# The sharp $\pi$ bound for the Magnus series

## 1. Premises and conventions

- The state space is $\mathbb C^N$ with $N$ finite. $H(s)$ is Hermitian and piecewise continuous on $0\le s\le t$.
- $\|x\|$ is the Euclidean norm of a vector. $\|B\|_2=\max_{\|x\|=1}\|Bx\|$ is the spectral norm of a matrix. For Hermitian $B$ it equals the largest $|\text{eigenvalue}|$.
- $A(s)=-iH(s)/\hbar$. The generator is scaled by a complex number $\lambda$:
$$\partial_s U(s,\lambda)=\lambda A(s)\,U(s,\lambda),\qquad U(0,\lambda)=1 .$$
The physical propagator is $U(t,1)$. Write $U(\lambda)=U(t,\lambda)$.
- The strength of the pulse is
$$K=\frac1\hbar\int_0^t\|H(s)\|_2\,ds .$$

**Claim.** (a) If $K<\pi$, the Magnus series converges. (b) For every $\kappa>\pi$ there is an $H(s)$ with $K<\kappa$ whose Magnus series diverges.

## 2. The series as a power series in $\lambda$

Iterating the integral equation gives the Dyson series $U(\lambda)=1+\sum_{n\ge1}\lambda^nP_n$ with
$$P_n=\int_{t>s_1>\dots>s_n>0}A(s_1)\cdots A(s_n)\,ds_1\cdots ds_n,\qquad \|P_n\|_2\le \frac{K^n}{n!}.$$
The bound holds because the ordered region is one of $n!$ regions that contribute equally to $\left(\int\|A\|_2ds\right)^n$. Hence $U(\lambda)$ is analytic for all complex $\lambda$.

Near $\lambda=0$, $\|U(\lambda)-1\|_2<1$, so the logarithm series defines an analytic matrix
$$M(\lambda)=\log U(\lambda)=\sum_{n\ge1}\lambda^nM_n,\qquad M(0)=0 .$$
The $M_n$ are the Magnus terms. The first two are $M_1=P_1$ and $M_2=P_2-\tfrac12P_1^2$. Splitting $P_1^2$ into its two time orderings gives
$$M_2=\frac12\int_0^t ds_1\int_0^{s_1}ds_2\,[A(s_1),A(s_2)] .$$

The Magnus series of the physical problem is $\sum_nM_n$, the power series at $\lambda=1$. It converges if the radius of convergence exceeds 1 and diverges if the radius is below 1. The task is to locate the singularities of $M(\lambda)$.

## 3. Lemma: no eigenvalue on the negative axis

**Lemma.** If $|\lambda|K<\pi$, then $U(\lambda)$ has no eigenvalue in $(-\infty,0]$.

*Proof.*

1. $U(s,\lambda)$ is invertible, since it solves a linear differential equation with initial value 1. So 0 is not an eigenvalue.
2. Take $x_0\neq0$ and set $x(s)=U(s,\lambda)x_0\ne0$ and $u=x/\|x\|$. Use the real inner product $(a,b)=\mathrm{Re}\,a^\dagger b$, which turns $\mathbb C^N$ into a real Euclidean space with the same norm. Then $u(s)$ moves on the unit sphere of this space.
3. With $B=\lambda A$, $\partial_s\|x\|=(x,Bx)/\|x\|$, so
$$\partial_su=Bu-(u,Bu)\,u .$$
4. The squared speed is
$$\|\partial_su\|^2=\|Bu\|^2-(u,Bu)^2\le\|B\|_2^2=|\lambda|^2\|A\|_2^2 .$$
5. The path length is therefore at most $|\lambda|\int_0^t\|A\|_2ds=|\lambda|K<\pi$.
6. Suppose $U(\lambda)x_0=-r x_0$ with $r>0$. Then $u(t)=-u(0)$. A path between antipodal points of a unit sphere has length at least $\pi$. This contradicts step 5. $\square$

The argument needs complex $\lambda$, for which $U(\lambda)$ is in general not unitary. Steps 2 to 5 did not use unitarity.

## 4. Convergence for $K<\pi$

For $|\lambda|K<\pi$ define
$$L(\lambda)=\int_0^1\big(U(\lambda)-1\big)\Big[1+\xi\big(U(\lambda)-1\big)\Big]^{-1}d\xi .$$

- **The inverse exists.** The bracket is $(1-\xi)1+\xi U$. At $\xi=0$ it is 1. For $0<\xi\le1$ it is singular if and only if $U$ has the eigenvalue $-(1-\xi)/\xi\le0$, which the lemma forbids.
- **$L$ is analytic.** The integrand is continuous in $(\xi,\lambda)$ and analytic in $\lambda$, and the $\xi$ interval is compact.
- **$L$ is the logarithm near 0.** For $\|U-1\|_2<1$, expand the inverse as a geometric series and integrate term by term:
$$L=\sum_{n\ge1}\frac{(-1)^{n-1}}{n}(U-1)^n=\log U=M .$$

So $L$ continues $M$ analytically to the disc $|\lambda|<\pi/K$. The Taylor series of an analytic function converges in every disc about its centre on which the function is analytic. If $K<\pi$, the disc contains $\lambda=1$:
$$\boxed{\ \frac1\hbar\int_0^t\|H(s)\|_2\,ds<\pi\ \Longrightarrow\ \sum_nM_n\ \text{converges}\ }$$
Its sum satisfies $\exp\sum_nM_n=U(t,1)$, because $\exp M(\lambda)=U(\lambda)$ holds near 0 and hence, by the identity theorem, on the whole disc. This proves (a).

**Spin-1/2.** Let $H=\tfrac\hbar2\,\mathbf w(s)\cdot\boldsymbol\sigma$ with real precession vector $\mathbf w$. Since $(\mathbf w\cdot\boldsymbol\sigma)^2=|\mathbf w|^2$ and the trace vanishes, the eigenvalues are $\pm\hbar|\mathbf w|/2$. Then $\|H\|_2=\hbar|\mathbf w|/2$ and the condition reads
$$\int_0^t|\mathbf w(s)|\,ds<2\pi .$$

## 5. What stops the series: colliding eigenvalues

Take the spin-1/2 case. Suppose the Magnus series converges in an open disc $D$ about $\lambda=0$.

1. By the identity theorem, $\exp M(\lambda)=U(\lambda)$ throughout $D$.
2. $H$ is traceless, so $\det U=1$ and $e^{\mathrm{tr}M}=1$. Thus $\mathrm{tr}M$ takes values in $2\pi i\mathbb Z$. It is continuous and vanishes at $\lambda=0$, so $\mathrm{tr}M=0$ in $D$.
3. By the Cayley–Hamilton theorem $M^2=-q\,1$ with $q=\det M$, which is analytic in $D$. Summing the exponential series,
$$U=\cos\!\sqrt q\;1+\frac{\sin\!\sqrt q}{\sqrt q}\,M .$$
4. Half the trace is
$$y(\lambda)=\tfrac12\mathrm{tr}\,U=C(q),\qquad C(q)=\cos\sqrt q,\qquad C'(q)=-\frac{\sin\sqrt q}{2\sqrt q}.$$
$C$ is analytic for all $q$, because it contains even powers of $\sqrt q$ alone.

The eigenvalues of $U$ are $e^{\pm i\sqrt q}$. They collide where $\sqrt q=n\pi$ with integer $n$. Their logarithms, the eigenvalues $\pm i\sqrt q$ of $M$, then differ by $2\pi i n$.

- For $n=0$ the logarithms coincide and $C'(0)=-\tfrac12$. The relation $y=C(q)$ can be inverted analytically there.
- For $n\ne0$, $C'(q)=0$. The chain rule $y'=C'(q)\,q'$ forces $y'=0$.

A point with $y=-1$ has odd $n$, so $n\neq0$. This gives the

**Obstruction.** If $y(\lambda_1)=-1$ and $y'(\lambda_1)\ne0$, then $\lambda_1$ lies in no open disc about 0 on which the Magnus series converges. The radius of convergence is at most $|\lambda_1|$.

## 6. The detuned rectangular pulse

**Model.** The system is the spin of one electron in a silicon quantum dot, treated as two levels. A rectangular microwave pulse of duration $t$ drives it. $\Omega>0$ is the resonant Rabi angular frequency, and $\Delta$ is the drive angular frequency minus the spin precession angular frequency. In the frame rotating with the drive, and in the rotating-wave approximation,
$$H_{\rm rot}=\frac\hbar2(\Omega\sigma_x-\Delta\sigma_z).$$

Passing to the interaction picture of the term $-\hbar\Delta\sigma_z/2$ gives
$$H_I(s)=\frac{\hbar\Omega}2\big(\sigma_x\cos\Delta s+\sigma_y\sin\Delta s\big).$$
The precession vector has constant length $\Omega$, so $K=\Omega t/2$.

**Propagator.** Scaling by $\lambda$ replaces $\Omega$ by $\lambda\Omega$. Set
$$z=\lambda K=\frac{\lambda\Omega t}2,\qquad d=\frac{\Delta t}2,\qquad S=\sqrt{z^2+d^2}.$$
Undoing the frame change at time $t$ gives
$$U=e^{-id\sigma_z}\,e^{-i(z\sigma_x-d\sigma_z)}
=(\cos d-i\sigma_z\sin d)\Big(\cos S-i\frac{\sin S}{S}(z\sigma_x-d\sigma_z)\Big).$$
The second form uses $(z\sigma_x-d\sigma_z)^2=S^2$. The products proportional to $1$ give
$$y=\cos d\cos S+\frac dS\sin d\sin S .$$

$U$ depends on $\lambda$ and $\Omega$ through $z$ alone. So $M=\sum_nz^nm_n(d)$, and the physical series is this power series at $z=K$. Let $R(d)$ be its radius of convergence in $z$. Section 4 gives $R(d)\ge\pi$.

**Check at second order.** The commutator formula of Section 2 gives, for $d\neq0$,
$$(m_2)_{11}=i\int_0^1d\tau_1\int_0^{\tau_1}d\tau_2\,\sin 2d(\tau_1-\tau_2)=\frac{i}{2d}\Big(1-\frac{\sin2d}{2d}\Big).$$
From the closed form, $M=\frac{\sqrt q}{\sin\sqrt q}(U-y)$, where the prefactor is $1+O(z^2)$ and
$$(U-y)_{11}=i\Big(\frac dS\cos d\sin S-\sin d\cos S\Big).$$
With $S=d+z^2/(2d)+O(z^4)$ the $z^2$ coefficient is the same.

**Factorisation of $1+y$.** Use half angles: $\cos d=\cos^2\frac d2-\sin^2\frac d2$, $\sin d=2\sin\frac d2\cos\frac d2$, and likewise for $S$. Then
$$\frac{1+y}2=\cos^2\tfrac d2\cos^2\tfrac S2+\sin^2\tfrac d2\sin^2\tfrac S2+\frac{2d}S\sin\tfrac d2\cos\tfrac d2\sin\tfrac S2\cos\tfrac S2 .$$
Completing the square with $1-d^2/S^2=z^2/S^2$,
$$\frac{1+y}2=\Big(\cos\tfrac d2\cos\tfrac S2+\frac dS\sin\tfrac d2\sin\tfrac S2\Big)^2+\frac{z^2}{S^2}\sin^2\tfrac d2\sin^2\tfrac S2=F_+F_-,$$
$$F_\pm(z,d)=\cos\tfrac d2\cos\tfrac S2+\sin\tfrac d2\,\frac{\sin(S/2)}{S}\,(d\pm iz).$$
$\cos(S/2)$ and $\sin(S/2)/S$ are power series in $S^2=z^2+d^2$, so $F_\pm$ are analytic in $z$ and $d$.

## 7. The constant $\pi$ cannot be raised

**A zero near $\pi$.** At $d=0$, $F_+(z,0)=\cos(z/2)$. It vanishes at $z=\pi$ with derivative $-\tfrac12$. By the implicit function theorem there is, for small $d$, an analytic zero $z_1(d)$ of $F_+$ with $z_1(0)=\pi$.

**Expansion.** Insert $z_1=\pi+a_1d+a_2d^2+O(d^3)$. Then $S=z_1+d^2/(2z_1)+O(d^4)$, and
$$\cos\tfrac S2=-\frac{a_1}2d-\Big(\frac{a_2}2+\frac1{4\pi}\Big)d^2+O(d^3),$$
$$\sin\tfrac S2=1+O(d^2),\qquad \frac{d+iz_1}{S}=i+\frac d\pi+O(d^2).$$
So
$$F_+=\frac{i-a_1}2\,d+\Big(\frac1{2\pi}-\frac1{4\pi}-\frac{a_2}2\Big)d^2+O(d^3)=0 .$$
Hence $a_1=i$ and $a_2=1/(2\pi)$. The squared modulus is $(\pi+d^2/2\pi)^2+d^2+O(d^3)=\pi^2+2d^2+O(d^3)$, and
$$z_1=\pi+id+\frac{d^2}{2\pi}+O(d^3),\qquad |z_1|=\pi+\frac{d^2}\pi+O(d^3).$$

**The zero is simple.** At $z_1$, $\tfrac12y'=F_+'F_-$, because $F_+=0$. For small $d$, $F_+'$ is close to $-\tfrac12$ by continuity. Subtracting $F_+(z_1)=0$,
$$F_-(z_1)=-2iz_1\sin\tfrac d2\,\frac{\sin(S/2)}S ,$$
which is nonzero for small $d\ne0$, since $z_1\sin(S/2)/S\to1$. So $y'(z_1)\neq0$.

The obstruction of Section 5 applies, with $\lambda$ replaced by $z$. Together with Section 4, for small $d\neq0$,
$$\pi\le R(d)\le|z_1(d)|,\qquad\text{so}\qquad \lim_{d\to0,\;d\ne0}R(d)=\pi .$$

The squeeze of $R(d)$ between $\pi$ and $|z_1(d)|$ closes as $d\to0$. The plot shows $|z_1(d)|$, computed by one Newton step on $F_+=0$ from the expansion of $z_1$, together with the quadratic approximation $\pi+d^2/\pi$ and the lower bound $\pi$. The modulus meets the lower bound with zero slope at $d=0$, and the quadratic approximation follows it closely at small $d$.

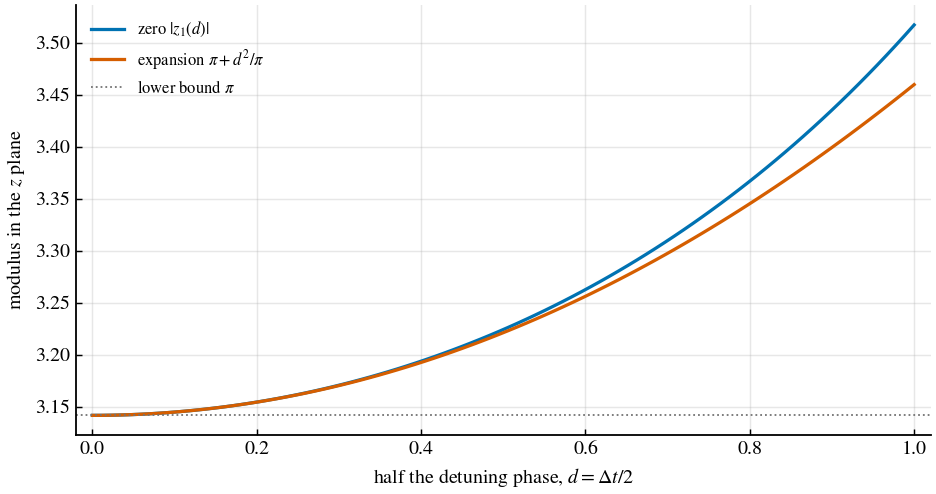

**Proof of (b).** Given $\kappa>\pi$, choose $d>0$ small enough that $|z_1(d)|<\kappa$. Choose $K$ with $|z_1(d)|<K<\kappa$. The pulse with $\Delta t/2=d$ and $\Omega t/2=K$ has $\frac1\hbar\int\|H_I\|_2ds=K<\kappa$, and its Magnus series diverges because $K>R(d)$. $\square$

**At resonance.** For $d=0$, $H_I$ commutes with itself at all times, and the series ends after $M_1$. The formulas agree: $F_-(\pi,0)=0$, so $1+y$ has a double zero there, $y'=0$, and the obstruction is absent. The limit of $R(d)$ therefore differs from its value at $d=0$, which is infinite.

## 8. Numerical illustration

Assumed parameters of the model dot: pulse duration $t=$ 500 ns and detuning $\Delta/2\pi=$ 0.4 MHz. They give
$$d=\frac{\Delta t}2= 0.628 .$$

**Guaranteed convergence.** $K=\Omega t/2<\pi$ means
$$\frac{\Omega}{2\pi}<\frac1t= 2.000\ \text{MHz}.$$

**Guaranteed divergence.** Solving $F_+(z,d)=0$ numerically near $z=\pi+id$, in turn for the real and the imaginary part of $z$, gives
$$z_1= 3.211+ 0.645\,i,\qquad |z_1|= 3.275,\qquad |y'(z_1)|= 0.587.$$
The derivative is nonzero, so $R(d)\le|z_1|$. The series diverges for
$$\frac\Omega{2\pi}>\frac{|z_1|}{\pi t}= 2.085\ \text{MHz}.$$

Two assumed Rabi frequencies, one on each side:

| $\Omega/2\pi$ (MHz) | $K=\Omega t/2$ | Comparison | Magnus series |
|---|---|---|---|
| 1.8 | 2.83 | $K<\pi$ | converges |
| 2.2 | 3.46 | $K>\lvert z_1\rvert$ | diverges |

For the second pulse the propagator itself is finite and unitary. Its spin-flip probability is
$$|U_{21}|^2=\frac{K^2}{K^2+d^2}\sin^2\sqrt{K^2+d^2}= 0.127 .$$
What fails is the expansion of $\log U$ in powers of the drive strength: the eigenvalues of $U$ collide at the complex strength $z_1$, whose modulus is smaller than $K$.